# A force is not yet a potential: exchange in stretched H₂

Atomic units are used: lengths in bohr, energies in hartree. Potentials are potential energies of an electron and vanish at infinity. Write $w=1/|\mathbf r-\mathbf r'|$, and let $\nabla$ act on $\mathbf r$.

## The force balance

In a ground state $\Psi$ with density $n$ the current is stationary, so the force densities balance:

$$n\nabla v=\mathbf F_T[\Psi]+\mathbf F_W[\Psi].$$

Here $\mathbf F_T$ is the kinetic and $\mathbf F_W$ the interaction force density. The Kohn-Sham determinant $\Phi$ has the same density and no interaction, so $n\nabla(v+v_{\rm Hxc})=\mathbf F_T[\Phi]$. Subtraction gives

$$n\nabla v_{\rm Hxc}=\mathbf F_T[\Phi]-\mathbf F_T[\Psi]-\mathbf F_W[\Psi].$$

Now replace $\Psi$ by a determinant $D$ of density $n$ with spin density matrices $\gamma_\sigma$. Its interaction force is $-n\nabla v_{\rm H}+\mathbf F_x$, where

$$\mathbf F_x=\sum_\sigma\int|\gamma_\sigma(\mathbf r,\mathbf r')|^2\,\nabla w\,d^3r'.$$

The exchange approximation drops the kinetic difference. It leaves the field $\mathbf G=-\mathbf F_x/n$, from which a potential $v_x$ has to be made.

## The model

Two protons sit a distance $d=$ 6 apart. The determinant $D$ holds a spin-up electron in $a=e^{-r_a}/\sqrt\pi$ and a spin-down electron in $b=e^{-r_b}/\sqrt\pi$, where $r_a,r_b$ are the distances to the protons. Then $n=a^2+b^2$. With the shares $p_a=a^2/n$ and $p_b=1-p_a$,

$$\mathbf G=-p_a\nabla V(r_a)-p_b\nabla V(r_b),\qquad V(r)=\frac1r-\Big(1+\frac1r\Big)e^{-2r},$$

where $V$ is the electrostatic potential of one orbital density.

## Wrong attempt

**This attempt is wrong, and so is its answer.**

We want $v_x$ at the bond midpoint. Integrate inward from infinity:

$$v_x(0)=-\int_0^\infty \mathbf G\cdot d\mathbf l .\qquad\text{(A)}$$

Choose a straight path in the plane that bisects the bond. There $r_a=r_b$ and $p_a=p_b=\tfrac12$, so the integral is elementary:

$$v_x(0)=-V(d/2).$$

**Wrong answer:** $v_x(0)=$ −0.330 hartree.

## The symptom

Repeat the integral along the bond axis. Let $z$ be the distance from the midpoint towards proton $b$. Between the protons $r_a-r_b=2z$, hence $p_a=1/(1+e^{4z})$. Beyond proton $b$ the shares are constant. Integration by parts gives

$$v_x(0)=-V(d/2)-\int_0^{d/2}\frac{V(d/2-z)-V(d/2+z)}{\cosh^2 2z}\,dz .$$

| Path from infinity to the midpoint | $v_x(0)$ in hartree |
|---|---|
| in the bisecting plane | −0.330 |
| along the bond axis | −0.367 |

The two values differ by 1.02 eV. A constant cannot repair this. The two paths can be joined by a distant arc of radius $r$, on which the tangential part of $\mathbf G$ is $O(r^{-3})$ and the length is $O(r)$, so the arc contributes nothing as $r\to\infty$.

For large $d$, the bracket $V(d/2-z)-V(d/2+z)$ tends to $8z/d^2$ where the weight $1/\cosh^2 2z$ matters. The difference between the paths then tends to $2\ln2/d^2$.

## The faulty line

Line (A) assumes that $\mathbf G$ is a gradient. Its curl says otherwise. From $\nabla p_a=-2p_ap_b(\hat{\mathbf r}_a-\hat{\mathbf r}_b)$, with unit vectors pointing away from the protons,

$$\nabla\times\mathbf G=2p_ap_b\,[V'(r_a)-V'(r_b)]\;\hat{\mathbf r}_a\times\hat{\mathbf r}_b .$$

This vanishes on the axis, where the unit vectors are parallel or antiparallel, and in the bisecting plane, where $r_a=r_b$. A curl check on either path would therefore pass. The curl between the paths makes the answers differ.

The choice of determinant matters. If $D$ is the doubly occupied $\Phi$, then $|\gamma_\sigma|^2=n(\mathbf r)n(\mathbf r')/4$ and $\mathbf G=-\tfrac12\nabla v_{\rm H}$. That field is a gradient, and (A) holds for it.

## The mended derivation

Keep the longitudinal part of $\mathbf G$ by solving

$$\nabla^2v_x=\nabla\cdot\mathbf G,\qquad v_x\to0\ \text{at infinity}.$$

With the Green function of the Laplacian, the value at a point $\mathbf r_0$ is

$$v_x(\mathbf r_0)=-\frac1{4\pi}\int\frac{\nabla'\cdot\mathbf G(\mathbf r')}{|\mathbf r'-\mathbf r_0|}\,d^3r'.$$

Put $\mathbf r'=\mathbf r_0+s\,\mathbf e$ with a unit vector $\mathbf e$, and integrate by parts. The surface term vanishes because $\mathbf G$ falls as $1/s^2$. The factor $1/s^2$ from the gradient of $1/s$ cancels the volume factor $s^2$:

$$v_x(\mathbf r_0)=\frac1{4\pi}\int d\Omega_{\mathbf e}\left[-\int_0^\infty \mathbf G(\mathbf r_0+s\,\mathbf e)\cdot\mathbf e\,ds\right].$$

**The longitudinal potential is the average of the straight-line integrals over all directions.** If $\mathbf G$ is a gradient, all rays agree and (A) is recovered. Otherwise one ray is one sample of the average.

For the midpoint, let $\mu$ be the cosine of the angle between the ray and the axis. Integration by parts along each ray, followed by the average, gives

$$v_x(0)=-V(d/2)+\int_0^1d\mu\int_0^\infty[V(r_b)-V(r_a)]\,\frac{\partial p_a}{\partial s}\,ds,$$

with $r_{a,b}^2=s^2+d^2/4\pm\mu ds$, where $ds$ in this last expression means the product of $d$ and $s$.

**Mended answer:** $v_x(0)=$ −0.356 hartree.

$\mu$ runs from 0, a ray in the bisecting plane, to 1, a ray along the bond axis, with the proton separation fixed at $d=$ 6. The curve gives the value of $v_x(0)$ that each single ray would supply, from −0.330 hartree in the plane to −0.367 hartree on the axis. Directions are spread evenly in $\mu$, so the mended value, drawn as a horizontal line, is the mean height of the curve.

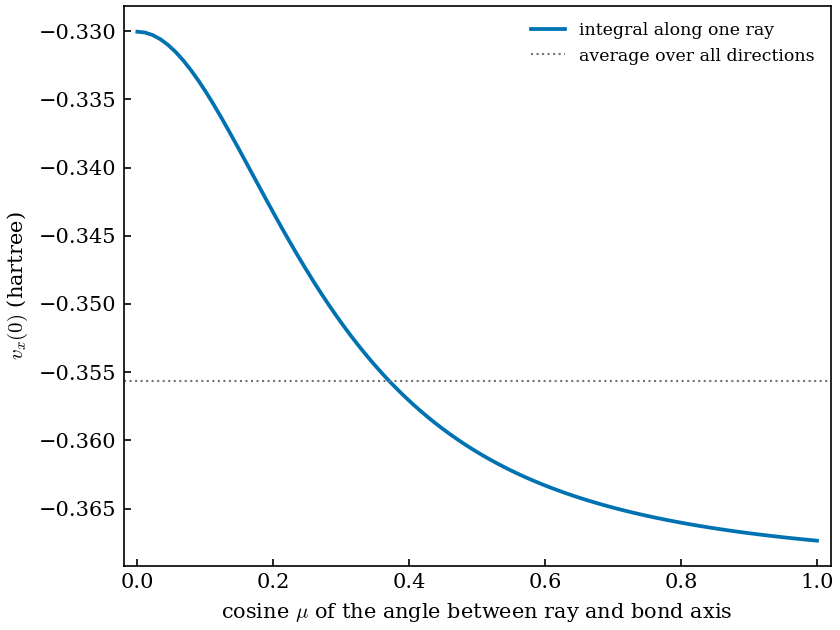

### Two limits of the mended potential

**Tail.** A determinant satisfies $\sum_\sigma\int|\gamma_\sigma|^2d^3r'=n(\mathbf r)$. For a finite system whose exchange hole stays in a bounded region as $r\to\infty$, this gives $\mathbf G\to\hat{\mathbf r}/r^2$. The flux of $\mathbf G$ through a distant sphere is then $4\pi$. If also $\nabla\cdot\mathbf G=O(r^{-4})$, the Green-function formula yields $v_x\to-1/r$.

**Slowly varying density.** Take a spin-compensated system and put $P_x=-\sum_\sigma|\gamma_\sigma|^2$. Assume that $\gamma_\sigma$ is real and has a gradient expansion about the pair midpoint $\mathbf r+\mathbf s/2$, where $\mathbf s=\mathbf r'-\mathbf r$. Symmetry under $\mathbf s\to-\mathbf s$ removes its first-order term, so the uniform-gas form at the midpoint density suffices. Since $\nabla w=\mathbf s/s^3$, expanding $P_x$ about $\mathbf r$ gives

$$\mathbf F_x=-\frac16\nabla\int\frac{P_x}{s}\,d^3s=-\frac13\nabla e_x,\qquad e_x=-\frac{3k_F}{4\pi}n,$$

with $k_F=(3\pi^2n)^{1/3}$. Therefore

$$\mathbf G=\frac{\nabla e_x}{3n}=\nabla\!\left(-\frac{k_F}{\pi}\right).$$

To this order the field is a gradient, and $v_x=-k_F/\pi$ up to a constant.

## Size of the error in stretched H₂

At the midpoint, the wrong answer minus the mended one is 0.0256 hartree, or 0.698 eV. This is 7.21 % of the magnitude of the mended value. The bond-axis integral minus the mended value is −318 meV.

The dropped kinetic difference sets a second scale at the same point. For real orbitals,

$$\frac{\mathbf F_T[\Phi]}{n}=\nabla\frac{\nabla^2\sqrt n}{2\sqrt n},\qquad \frac{\mathbf F_T[D]}{n}=-p_a\nabla\frac1{r_a}-p_b\nabla\frac1{r_b}.$$

Inserting $n=a^2+b^2$ gives

$$\frac{\nabla^2\sqrt n}{2\sqrt n}=\frac12-\frac{p_a}{r_a}-\frac{p_b}{r_b}+K,\qquad K=p_ap_b(1-\hat{\mathbf r}_a\cdot\hat{\mathbf r}_b),$$

and hence

$$\frac{\mathbf F_T[\Phi]-\mathbf F_T[D]}{n}=\nabla K-\Big(\frac1{r_a}-\frac1{r_b}\Big)\nabla p_a .$$

Between the protons on the axis, $K=1/(2\cosh^2 2z)$. This is the kinetic peak at the bond midpoint, with height 13.6 eV. The path error in the exchange potential is 5.13 % of that height. The last term of the kinetic field has a curl of its own, so a potential built from it needs the same average over directions.